Space imbalance from a phase-etch error in an alternating mask

1. Premises and conventions

P1. Geometry. The mask is an infinite grating of straight spaces, parallel to y, in an opaque absorber. One full period p holds two spaces of equal width w: space A centred at x = 0 and space B centred at x = p/2. The fill factor is f = w/p, with 0 < f < 1/2. Lateral lengths refer to the image side: they are mask dimensions divided by the reduction ratio of the lens.

P2. Thin mask. The field behind the mask is the incident field times a transmission t(x). Under the absorber t = 0, and in both spaces |t| = 1. Space B is etched to a depth h into a substrate of real refractive index n > 1. Space A is not etched. The trench is filled with a medium of index 1.

P3. Coherent illumination. One monochromatic plane wave of vacuum wavelength λ and unit amplitude falls on the mask along the optical axis.

P4. Scalar field. The time factor is exp(−iωt), so a wave gains the phase +2π/λ per unit optical path. The intensity is I = |E|².

P5. Lens. A plane wave whose direction sine on the image side is smaller in magnitude than the numerical aperture NA passes with unchanged amplitude and without aberration. All other waves are blocked. We take NA < 1 and

λ/NA < p < 2λ/NA.

P6. Defocus. The image forms in air, taken to have index 1. The coordinate z is the distance of the observation plane from the focal plane, positive away from the lens.

P7. Phase error. The phase step between the spaces has magnitude π + d, with d in radians and |d| ≤ π/2. Positive d means a trench that is too deep.

Let I_A and I_B be the peak intensities in the images of the two spaces. The imbalance is their difference divided by their mean:

Δ = (I_B − I_A) / [(I_A + I_B)/2].   (1)

Positive Δ means that the etched space is the brighter one.

2. From etch depth to phase

Follow the light from the plane of the trench bottom to the plane of the unetched surface. In A it crosses substrate, with optical path nh. In B it crosses the trench, with optical path h. By P4 the phase of B relative to A is −2π(n − 1)h/λ.

The design depth h₀ makes the magnitude of this phase equal to π, so h₀ = λ/[2(n − 1)]. A depth h = h₀ + δh gives the phase −(π + d), with

d = 2π(n − 1) δh/λ = π δh/h₀.   (2)

Take the phase of A as zero. Since exp(−iπ) = −1, one period of the transmission is

t = 1 for |x| < w/2,
t = −exp(−id) for |x − p/2| < w/2,
t = 0 elsewhere.   (3)

3. Diffraction orders

The transmission has period p, so it has a Fourier series

t(x) = Σ c_m exp(2πimx/p),
c_m = (1/p) ∫ t(x) exp(−2πimx/p) dx,

with the sum over all integers m and the integral over one period.

Space A contributes, for m ≠ 0,

(1/p) ∫ exp(−2πimx/p) dx (from −w/2 to w/2) = sin(πmf)/(πm),

and for m = 0 it contributes f. Space B is the same opening moved by p/2. The shift multiplies the integral by exp(−iπm) = (−1)^m, and the transmission adds the factor −exp(−id). The sum of the two contributions is

c_m = [sin(πmf)/(πm)] [1 − (−1)^m exp(−id)],   (4)

where the first bracket is read as f for m = 0. Both brackets are even in m, so c_m = c_(−m).

Factor out the half angle:

1 − exp(−id) = 2i sin(d/2) exp(−id/2),
1 + exp(−id) = 2 cos(d/2) exp(−id/2).

With the abbreviation s = sin(πf)/π, the three central orders are

c₀ = 2i f sin(d/2) exp(−id/2),   (5)

c₁ = c₋₁ = 2s cos(d/2) exp(−id/2).   (6)

For d = 0 the two spaces cancel in the zero order. A phase error restores this order with an amplitude of first order in d. The ratio c₀/c₁ is imaginary: the restored order leaves the mask in quadrature with the first orders.

4. Propagation to a defocused plane

Order m has the transverse wave number 2πm/p. With k = 2π/λ, its direction sine on the image side is mλ/p. Write β = λ/p. The inequality of P5 reads β < NA < 2β. Orders 0, +1 and −1 therefore pass, and all orders with |m| ≥ 2 are blocked.

Each transmitted order is a plane wave exp(2πimx/p + ik_m z). It must satisfy the Helmholtz equation ∇²E + k²E = 0, which gives (2πm/p)² + k_m² = k². For waves travelling towards positive z,

k₀ = k,   k₁ = k₋₁ = k √(1 − β²).

By P5 the orders meet in the plane z = 0 with the relative phases they had at the mask. In the plane z both first orders lag behind the zero order by the same phase

u = (k₀ − k₁) z = (2πz/λ) [1 − √(1 − β²)].   (7)

Use 1 − √(1 − β²) = β²/[1 + √(1 − β²)] to write this as

u = u_p · 2/[1 + √(1 − β²)],   u_p = πλz/p².   (8)

The factor after u_p tends to 1 as β → 0, so u_p is the paraxial defocus phase. For 0 < β < 1 the factor exceeds 1, and the paraxial form underestimates |u|. The steps below hold with the u of (7); the replacement u → u_p is a separate, last step.

Put θ = 2πx/p, so that A lies at θ = 0 and B at θ = π. Add the three waves, use exp(iθ) + exp(−iθ) = 2 cos θ, and drop the common factor exp(ikz):

E = c₀ + 2c₁ exp(−iu) cos θ.   (9)

5. Image intensity

Insert (5) and (6) into (9) and take out the coefficient of cos θ:

E = 4s cos(d/2) exp(−id/2) exp(−iu) [cos θ + iε exp(iu)].

Here ε = f tan(d/2)/(2s) is the signed ratio of the zero-order amplitude to the amplitude of the standing wave formed by the first orders. Collect the constants:

κ = πf/sin(πf),   ε = (κ/2) tan(d/2),   I₀ = 16s² cos²(d/2).   (10)

Bounds on κ and ε. The function y/sin y tends to 1 as y → 0. Its derivative, (sin y − y cos y)/sin²y, is positive on 0 < y < π/2, because tan y > y there. With y = πf and P1 this gives 1 < κ < π/2. By P7, |tan(d/2)| ≤ 1. Hence |ε| < π/4 < 1.

The two exponentials in front of the bracket have modulus 1. Inside the bracket, i exp(iu) = −sin u + i cos u. The bracket thus has the real part cos θ − ε sin u and the imaginary part ε cos u. The squared modulus is

I = I₀ [(cos θ − ε sin u)² + ε² cos²u].   (11)

Expand the square and use sin²u + cos²u = 1:

I = I₀ [cos²θ − 2ε sin u cos θ + ε²].   (12)

The three terms have separate origins.

• cos²θ comes from the two first orders. It has period p/2, treats A and B alike and does not depend on z.

• ε² is the zero order by itself, a uniform background of second order in d.

• −2ε sin u cos θ is the interference of the zero order with the first orders. It has period p and opposite signs at A and B. This term produces the imbalance.

The average of (12) over a period is I₀(1/2 + ε²), independent of z. Defocus therefore moves light from one space to its neighbour and leaves the total unchanged.

6. Peaks and their difference

First locate the peaks. Differentiating (11),

dI/dθ = −2I₀ sin θ (cos θ − ε sin u).

The derivative vanishes at θ = 0, at θ = π, and where cos θ = ε sin u. The second derivative is

−2I₀(1 − ε sin u) at θ = 0,
−2I₀(1 + ε sin u) at θ = π.

Both values are negative, since |ε| < 1. The maxima thus stay at the centres of the spaces for every z. The remaining two stationary points in each period make the square in (11) vanish and are the minima.

Set cos θ = +1 and cos θ = −1 in (12):

I_A = I₀ (1 + ε² − 2ε sin u),
I_B = I₀ (1 + ε² + 2ε sin u).   (13)

The difference is I_B − I_A = 4I₀ε sin u, and the mean is I₀(1 + ε²). By the definition (1),

Δ = 4ε sin u/(1 + ε²).   (14)

This holds under P1 to P7, with no expansion in d or in β.

Small phase error. From tan(d/2) = (d/2)(1 + d²/12 + …) and (10),

4ε = κd (1 + d²/12 + …),
1/(1 + ε²) = 1 − κ²d²/16 + …

Multiply the two series:

Δ = κd sin u [1 + (1/12 − κ²/16) d² + O(d⁴)].   (15)

Keep the leading term, write out κ, and replace u by its paraxial form. The magnitude of the relative peak difference is then

|Δ| ≈ π |d| (w/p) |sin u_p| / sin(πw/p),   u_p = πλz/p².   (16)

The range of (16) is set by P1 to P7 together with |d| ≪ 1 and β² ≪ 1, at a defocus for which |u − u_p| ≪ 1. The first correction in d is the one displayed in (15), and the correction to the phase is given by (8).

7. Consequences

(a) Focus. At z = 0 we have u = 0, and (14) gives Δ = 0 for every d allowed by P7. The zero order is in quadrature with the standing wave, so the two add in intensity without a cross term. What remains of the error in focus is the background I₀ε² and the factor cos²(d/2) in I₀. Both differ from their error-free values at second order in d. Equal peaks in focus are thus no evidence of a correct etch depth.

(b) Sign. Δ is odd in z, because u is, and odd in d, because ε is. For 0 < u < π, a trench that is too deep makes the etched space the brighter one. In (12), reversing either z or d has the same effect as θ → θ + π: the images of A and B change places.

(c) Slope. Near focus sin u_p ≈ u_p, and the signed form of (16) becomes

Δ ≈ κπλ d z/p².

The imbalance is proportional to the product of phase error and defocus. For known w, p and λ, the slope of Δ against z gives d with its sign, and (2) then gives δh.

(d) Largest value. By (7) and (14), Δ is periodic in z with the period

z_T = λ/[1 − √(1 − β²)],

which becomes 2p²/λ in the paraxial limit. The largest magnitude is 4|ε|/(1 + ε²). It is first reached at |z| = z_T/4, where defocus has turned the quadrature into a phase difference of 0 or π.

(e) Space width. At a fixed period, w enters (16) through κ, which rises from 1 to π/2 as f goes from 0 to 1/2. Narrower spaces lower the first-order imbalance, but not below |d sin u|.

(f) Etch tolerance. Require |Δ| ≤ Δ_max over a focus range |z| ≤ z_max, with u(z_max) ≤ π/2. Within this range |sin u| grows with |z|, so the worst case lies at the ends. Put S = sin u(z_max) and take Δ_max < 2S. The function ε/(1 + ε²) increases on 0 ≤ ε < 1, so the limit on |ε| follows from equality in (14):

Δ_max ε² − 4Sε + Δ_max = 0.

The two roots have product 1. The one below 1, and the phase error that belongs to it by (10), are

ε_max = Δ_max/[2S + √(4S² − Δ_max²)],
d_max = 2 arctan(2ε_max/κ).   (17)

The requirement is met for |d| ≤ d_max, within the range of P7. For Δ_max ≪ S this reduces to d_max ≈ Δ_max/(κS).

8. Line positions and printed widths

The dark lines lie at the minima, cos θ = ε sin u. The two on either side of A are at θ = ±[π/2 − arcsin(ε sin u)], that is at

x = ±(p/4 − ξ),   ξ = (p/2π) arcsin(ε sin u).   (18)

For ξ > 0 both lines move towards A, the dimmer space. Their spacing alternates between p/2 − 2ξ across A and p/2 + 2ξ across B. By (11) the intensity at the minima is I₀ε² cos²u.

To obtain widths, add a threshold premise: a space prints wherever I > τI₀, with a constant τ between 0 and 1. Since I₀ does not depend on z, this threshold is the same in every plane. Define

b = ε sin u,   r = √(τ − ε² cos²u).

Suppose τ > ε² cos²u and r + |b| < 1. The threshold then lies above the minima and below both peaks. By (11) the printing condition is (cos θ − b)² > r².

Around A it reads cos θ > r + b. Around B put θ = π + θ′, so that it reads cos θ′ > r − b. Each condition defines an interval symmetric about the centre of its space. Convert from θ to x with the factor p/2π:

W_A = (p/π) arccos(r + b),
W_B = (p/π) arccos(r − b).   (19)

To first order in ε we have r = √τ and Δ = 4b. The derivative of arccos y is −1/√(1 − y²), so

W_B − W_A ≈ 2pb/[π √(1 − τ)].

The error-free mask prints both spaces with the width W₀ = (p/π) arccos √τ. Hence √(1 − τ) = sin(πW₀/p), and

W_B − W_A ≈ pΔ/[2π sin(πW₀/p)].   (20)

The brighter space prints wider. The width difference has the sign of Δ and vanishes with it at focus.

9. Role of equal transmission

The zero of Δ at focus rests on |t| = 1 in both spaces. To show this, let B transmit the amplitude a, with 0 < a ≤ 1, in this section alone. The calculation of section 3 then gives

c₀ = f [1 − a exp(−id)],   c₁ = s [1 + a exp(−id)].

From (9), the intensities at the centres of B and A differ by −8 Re[c₀* c₁ exp(−iu)], where the star denotes the complex conjugate. Multiplying out,

c₀* c₁ = sf (1 − a² − 2ia sin d).

Therefore

I_B − I_A = 8sf [2a sin d sin u − (1 − a²) cos u].   (21)

For a = 1 this is 16sf sin d sin u, which equals the 4I₀ε sin u of section 6. For a < 1 a second term appears that is even in z and survives at focus. For d ≠ 0 the balance point then moves to tan u = (1 − a²)/(2a sin d). The part of I_B − I_A that is odd in z remains proportional to sin d, so intensities taken at +z and −z separate the phase error from the transmission error.

10. Numerical illustration

Given: λ = 157 nm, NA = 0.8, full period p = 300 nm, phase error d = +4° = 0.0698 rad, and defocus z = +80 nm. Assumed for the model mask: space width w = 75 nm, substrate index n = 1.6, and threshold τ = 0.5. Both spaces transmit equally. The results are those of this model under P1 to P7.

Orders. The direction sines are β = 0.523 and 2β = 1.05. NA lies between them, so the image is formed by orders 0 and ±1, as P5 requires.

Etch. The design depth is h₀ = 130.8 nm. By (2) the phase error corresponds to an excess depth δh = 2.91 nm.

Mask constants. From f = 0.250 and (10): κ = 1.111, ε = 0.0194 and I₀ = 0.8096, in units of the incident intensity.

Defocus phase. The paraxial value is u_p = 0.438 rad. Equation (7) gives u = 0.473 rad.

Imbalance.

• First order in d with the paraxial phase, (16): Δ = 3.29 %.

• No expansion in d or β, (14) with (7): Δ = 3.54 %.

The relative correction in d from (15) is (1/12 − κ²/16)d² = 3.0 × 10⁻⁵. The gap between the two values of Δ therefore comes almost wholly from the paraxial phase, which puts (16) lower by 6.9 % of the full value.

The step from (14) to (16) is shown through focus in the plot, which gives both forms of Δ, with their sign, against z for d = +4°, λ = 157 nm, p = 300 nm and w = 75 nm. Both curves are odd in z and reach almost the same extremes, ±7.75 %. The paraxial curve rises more slowly near focus and has its extremes at |z| = 287 nm instead of z_T/4 = 265 nm, because u_p underestimates the defocus phase.

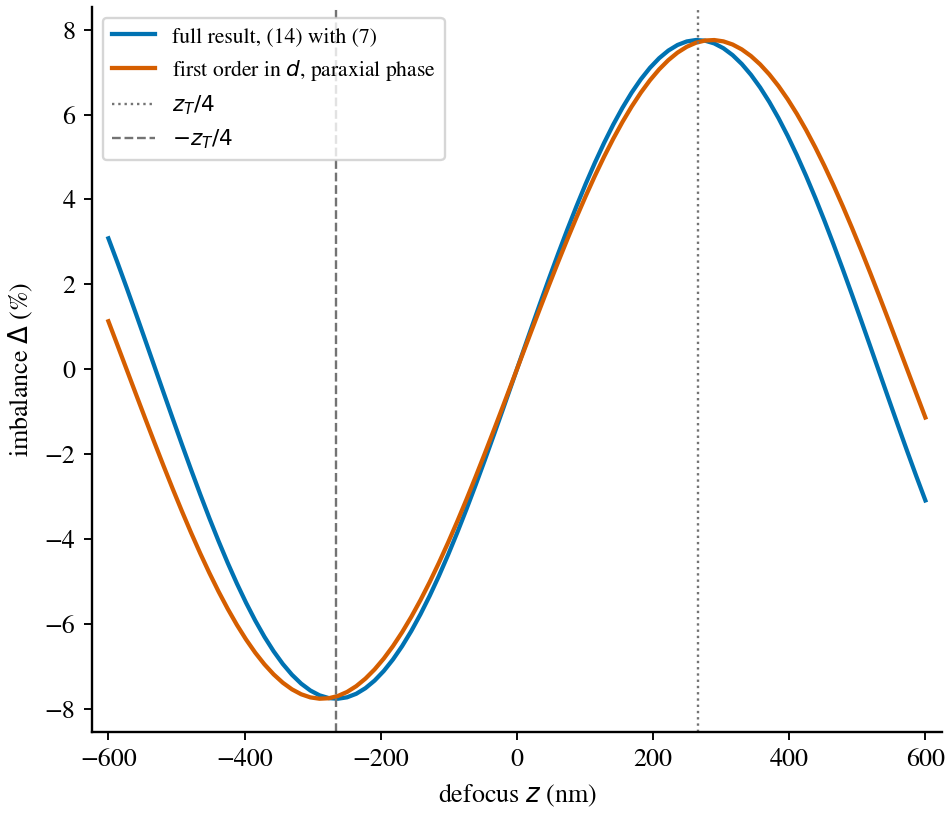

Peaks. By (13), I_A = 0.7956 and I_B = 0.8242. The etched space is the brighter one. At z = 0 the peaks are equal, and at z = −80 nm the two values change places. The largest imbalance through focus is 7.75 %, first reached at |z| = 265 nm.

Lines and widths. By (18) each dark line moves by ξ = 0.422 nm towards the unetched space. The error-free width is W₀ = 75.0 nm. Equation (19) gives W_A = 73.83 nm and W_B = 76.21 nm. Their difference is 2.4 nm, and the first-order form (20) gives 2.4 nm.

Tolerance. Take an assumed limit Δ_max = 0.02 over the range |z| ≤ 80 nm. The 4° error exceeds it. By (17) the limit is met for |d| ≤ 2.26°, which by (2) means an etch depth within ±1.64 nm of h₀.